# Capacitance of an interdigitated metal-semiconductor-metal detector

An interdigitated detector has two metal combs on the surface of a semiconductor, and a voltage $V$ between the combs appears across every gap. For fingers of width $w$ and gaps of width $s$, the capacitance per gap and per unit finger length is

$$
C_g=\varepsilon_0(1+\varepsilon_r)\,\frac{K(k)}{K(k')},\qquad k=\tan^2\!\left[\frac{\pi w}{4(w+s)}\right],\qquad k'=\sqrt{1-k^2}.
$$

The derivation solves the electrostatic problem by two conformal maps and then brings the answer into this form by a transformation of elliptic integrals.

## Premises and conventions

1. The fingers are perfect conductors of zero thickness in the plane $y=0$. They are infinitely long in the direction normal to the $xy$-plane, so the problem is two-dimensional.
2. The array is periodic and infinite in $x$. The pitch is $p=w+s$, and neighbouring fingers are at $+V/2$ and $-V/2$, so the electrical period is $2p$.
3. Air with permittivity $\varepsilon_0$ fills $y>0$. A uniform semiconductor with permittivity $\varepsilon_0\varepsilon_r$ fills $y<0$.
4. There is no space charge in the semiconductor and no charge on the bare surface in the gaps.
5. The potential $\varphi$ has period $2p$ in $x$, is bounded, and has finite field energy per period and unit length.

The complete elliptic integral is written with the modulus as its argument:

$$
K(k)=\int_0^{\pi/2}\frac{d\alpha}{\sqrt{1-k^2\sin^2\alpha}} .
$$

A routine that takes the parameter $m$ must be called with $m=k^2$.

Each finger is divided at its centre line, and each half is assigned to the gap beside it. If $Q'$ is the charge per unit length on the positive half-finger, both faces included, then $C_g=Q'/V$.

## Step 1: reduce the problem to one strip in air

Put $x=0$ at the centre of a gap, with the positive finger on the right. Consider the half-strip $|x|<p/2$, $y>0$, whose sides stand on the centre lines of two neighbouring fingers. In it, look for a harmonic function $\varphi$ with these boundary values:

- $\varphi=+V/2$ on $s/2<x<p/2$, $y=0$;
- $\varphi=-V/2$ on $-p/2<x<-s/2$, $y=0$;
- $\partial\varphi/\partial y=0$ in the gap $|x|<s/2$, $y=0$;
- $\partial\varphi/\partial x=0$ on the sides $x=\pm p/2$.

Even reflection at the sides continues $\varphi$ to the whole upper half-plane. The continuation is harmonic across the sides because the normal derivative vanishes there, and it gives the required alternating finger potentials.

Next set $\varphi(x,-y)=\varphi(x,y)$. This function is harmonic in the semiconductor and has the right values on the fingers. In the gaps $\varphi$ is continuous, and the normal displacement is zero on both sides. Both interface conditions therefore hold for any $\varepsilon_r$.

This solution is the only one that meets the premises. Let $\delta$ be the difference of two solutions. It vanishes on the fingers. Apply Green's identity to $\int\varepsilon|\nabla\delta|^2\,dx\,dy$ over one period:

- the contributions of the two sides cancel by periodicity;
- those of the fingers vanish because $\delta=0$ there;
- those of the gaps cancel by continuity of the normal displacement;
- those at large $|y|$ vanish, because a bounded periodic harmonic function approaches a constant exponentially.

Hence $\nabla\delta=0$, and $\delta=0$ everywhere.

The field has the same magnitude at mirror points above and below the plane. The lower face of a finger therefore carries $\varepsilon_r$ times the charge of the upper face, and the factor $1+\varepsilon_r$ follows.

## Step 2: map the strip to a half-plane

Let $z=x+iy$ and

$$
t=\sin\frac{\pi z}{p}=\sin\frac{\pi x}{p}\cosh\frac{\pi y}{p}+i\cos\frac{\pi x}{p}\sinh\frac{\pi y}{p}.
$$

Inside the half-strip the imaginary part is positive. The base goes to $-1<t<1$, and the sides go to the real axis with $|t|>1$. The boundary is traversed once, so the half-strip is mapped one-to-one onto the upper half of the $t$-plane.

The finger edges $x=\pm s/2$ go to $t=\pm q$. With

$$
\theta=\frac{\pi w}{2p}
$$

and $s=p-w$, one finds

$$
q=\sin\frac{\pi s}{2p}=\cos\theta,\qquad q'=\sqrt{1-q^2}=\sin\theta .
$$

The half-fingers now occupy $q<t<1$ and $-1<t<-q$. The normal derivative of $\varphi$ vanishes on the rest of the real axis.

## Step 3: map the half-plane to a rectangle

Define

$$
W(t)=\int_0^t\frac{d\tau}{\sqrt{(1-\tau^2)(q^2-\tau^2)}},
$$

with the positive root for $0<\tau<q$. Follow the image of the positive real axis, passing the branch points on their upper side.

**From $0$ to $q$.** The substitution $\tau=q\sin\alpha$ gives a real segment of length $K(q)$.

**From $q$ to $1$.** The factor $q-\tau$ acquires the phase $e^{-i\pi}$, so its inverse square root contributes $e^{i\pi/2}=i$. The path turns upward. With $\tau^2=1-q'^2\sin^2\alpha$, its length is

$$
\int_q^1\frac{d\tau}{\sqrt{(1-\tau^2)(\tau^2-q^2)}}=\int_0^{\pi/2}\frac{d\alpha}{\sqrt{1-q'^2\sin^2\alpha}}=K(q').
$$

**From $1$ to $\infty$.** A second factor $i$ turns the path to the left. With $\tau=1/\sin\alpha$, its length is

$$
\int_1^\infty\frac{d\tau}{\sqrt{(\tau^2-1)(\tau^2-q^2)}}=K(q).
$$

The path thus ends at $W=iK(q')$. Since $W$ is odd on the segment $-q<t<q$, the negative axis gives the mirror image. The upper half-plane is mapped onto a rectangle of half-width $K(q)$ and height $K(q')$.

The two half-fingers are the vertical sides of the rectangle. The gap is its bottom, and the sides of the original strip form its top. The potential that meets all the boundary conditions is

$$
\varphi=\frac{V}{2}\,\frac{\mathrm{Re}\,W}{K(q)} .
$$

It is the potential of a parallel-plate capacitor without a fringe field.

## Step 4: find the charge

A conformal map multiplies lengths by $|dW/dz|$ and divides gradients by the same factor. The flux $\int|\partial\varphi/\partial n|\,dl$ through an electrode can therefore be calculated in the rectangle. The gradient there is $(V/2)/K(q)$ and the electrode height is $K(q')$. The upper face of the positive half-finger carries

$$
Q'_{\text{air}}=\frac{\varepsilon_0V}{2}\,\frac{K(q')}{K(q)} .
$$

Adding the lower face gives

$$
C_g=\frac{\varepsilon_0(1+\varepsilon_r)}{2}\,\frac{K(q')}{K(q)}
=\frac{\varepsilon_0(1+\varepsilon_r)}{2}\,\frac{K(\sin\theta)}{K(\cos\theta)} .
\tag{A}
$$

This is already the complete answer. The next step rewrites it with the modulus $k$.

## Step 5: change the modulus

For $a,b>0$ define

$$
I(a,b)=\int_0^{\pi/2}\frac{d\alpha}{\sqrt{a^2\cos^2\alpha+b^2\sin^2\alpha}}
=\int_0^\infty\frac{dx}{\sqrt{(x^2+a^2)(x^2+b^2)}} .
$$

The second form follows from $x=b\tan\alpha$; here $x$ is an integration variable. The definition gives two properties:

$$
I(1,k')=K(k),\qquad I(\lambda a,\lambda b)=\frac{I(a,b)}{\lambda}\quad(\lambda>0).
$$

**Gauss's transformation.** Substitute $u=(x-ab/x)/2$, which rises from $-\infty$ to $\infty$ as $x$ goes from $0$ to $\infty$. Direct expansion gives

$$
u^2+ab=\frac{(x^2+ab)^2}{4x^2},\qquad
u^2+\left(\frac{a+b}{2}\right)^2=\frac{(x^2+a^2)(x^2+b^2)}{4x^2},
$$

and $du=(x^2+ab)\,dx/(2x^2)$. Therefore

$$
\frac{du}{\sqrt{(u^2+ab)\left[u^2+\left(\frac{a+b}{2}\right)^2\right]}}=\frac{2}{\sqrt{(x^2+a^2)(x^2+b^2)}}\,dx .
$$

Integrate both sides. The left side is even in $u$ and yields twice an integral from $0$ to $\infty$. Hence

$$
I(a,b)=I\!\left(\frac{a+b}{2},\sqrt{ab}\right).
$$

**Application.** Let

$$
k=\frac{1-\cos\theta}{1+\cos\theta}=\tan^2\frac{\theta}{2}
=\tan^2\!\left[\frac{\pi w}{4(w+s)}\right].
$$

Its complementary modulus is $k'=2\sqrt{\cos\theta}/(1+\cos\theta)$. For the numerator of (A),

$$
K(\sin\theta)=I(1,\cos\theta)=I\!\left(\frac{1+\cos\theta}{2},\sqrt{\cos\theta}\right)
=\frac{2}{1+\cos\theta}\,I(1,k')=\frac{2}{1+\cos\theta}\,K(k).
$$

For the denominator, start from $K(k')=I(1,k)$ and scale both arguments by $1+\cos\theta$:

$$
K(k')=(1+\cos\theta)\,I(1+\cos\theta,\,1-\cos\theta)
=(1+\cos\theta)\,I(1,\sin\theta)=(1+\cos\theta)\,K(\cos\theta).
$$

Division gives

$$
\frac{K(\sin\theta)}{K(\cos\theta)}=2\,\frac{K(k)}{K(k')} .
$$

Substitution in (A) gives the result

$$
\boxed{C_g=\varepsilon_0(1+\varepsilon_r)\,\frac{K(k)}{K(k')}}
$$

## Consequences

**Scaling.** $C_g$ depends on $w$ and $s$ through $w/(w+s)$. Multiplying both widths by the same factor leaves it unchanged.

**Wider fingers.** $K$ increases with its modulus. At fixed pitch, a larger $w$ raises $K(\sin\theta)$ and lowers $K(\cos\theta)$, so $C_g$ rises.

The plot below shows this rise as a function of $w/p$, with $C_g$ divided by $\varepsilon_0(1+\varepsilon_r)$ so that the curve holds for any semiconductor. It passes through 1/2 at equal widths and climbs most steeply towards the right, where the gaps become narrow compared with the pitch.

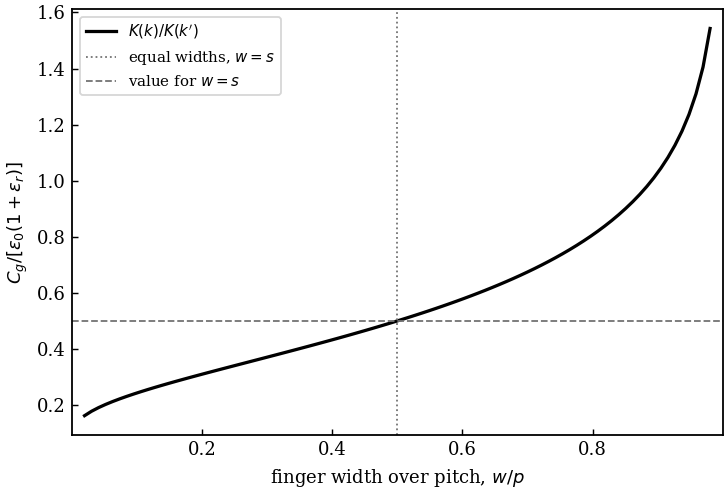

**Equal widths.** For $w=s$, $\theta=\pi/4$ and the two integrals in (A) are equal. Then

$$
C_g=\frac{\varepsilon_0(1+\varepsilon_r)}{2}.
$$

**Exchange of finger and gap.** Exchanging $w$ and $s$ exchanges $\sin\theta$ and $\cos\theta$ in (A), so

$$
C_g(w,s)\,C_g(s,w)=\left[\frac{\varepsilon_0(1+\varepsilon_r)}{2}\right]^2 .
$$

## Check by superposing line charges

The normalisation can be tested by calculating the finger potential from the charge. A line charge $\lambda$ per unit length on the interface sends its flux through half a circle in each medium. Its radial field is $\lambda/[\pi\varepsilon_0(1+\varepsilon_r)r]$. For line charges of alternating sign at spacing $p$, the potential is

$$
\varphi_\lambda=-\frac{\lambda}{\pi\varepsilon_0(1+\varepsilon_r)}\ln\left|\tan\frac{\pi z}{2p}\right| ,
$$

with a positive charge at $z=0$. This function is harmonic away from the charges, has the required logarithmic singularities, is even in $y$ and vanishes at large $|y|$.

Let $\xi$ be the distance from the centre of the positive finger and $a=\pi\xi/p$. The derivative $dW/dz$ of the composite map gives a surface charge, summed over both faces, of

$$
\sigma=\frac{\sigma_0}{\sqrt{\sin^2\theta-\sin^2a}},\qquad |a|<\theta ,
$$

where $\sigma_0$ is a constant. Put $\sin a=\sin\theta\sin\psi$ and define

$$
A=\int_0^{\pi/2}\frac{d\psi}{\cos a},\qquad
J=\int_0^{\pi/2}\frac{\ln\cot(a/2)}{\cos a}\,d\psi .
$$

The half-finger charge is $Q'=\sigma_0pA/\pi$. The potential at the finger centre, with all fingers included, is $2\sigma_0pJ/[\pi^2\varepsilon_0(1+\varepsilon_r)]$, and it must equal $V/2$. Thus

$$
\frac{C_g}{\varepsilon_0(1+\varepsilon_r)}=\frac{\pi A}{4J}.
$$

For a test ratio $w/p$ of 0.3, numerical integration gives 0.370555 for the right side. The formula $K(k)/K(k')$ gives 0.370555.

## Numerical illustration: bulk silicon

Take fingers of width 500 nm and gaps of 500 nm on bulk silicon under air. The static dielectric constant is 11.7 at 300 K (compiled value, Ioffe Institute). The silicon is treated as the charge-free half-space of the premises.

| Quantity | Value |
|---|---|
| $k$ | 0.1716 |
| $k'$ | 0.9852 |
| $K(k)$ | 1.583 |
| $K(k')$ | 3.165 |
| $K(k)/K(k')$ | 0.5000 |

The capacitance per gap and unit finger length is

$C_g$ = 56.2 pF/m.

Now take a section of the periodic array that contains 20 gaps, with a finger length of 20 µm. The section is 20 µm wide and is bounded by finger centre lines. All its gaps have the same voltage, so their charges add and their capacitances are in parallel:

$C$ = 22.5 fF.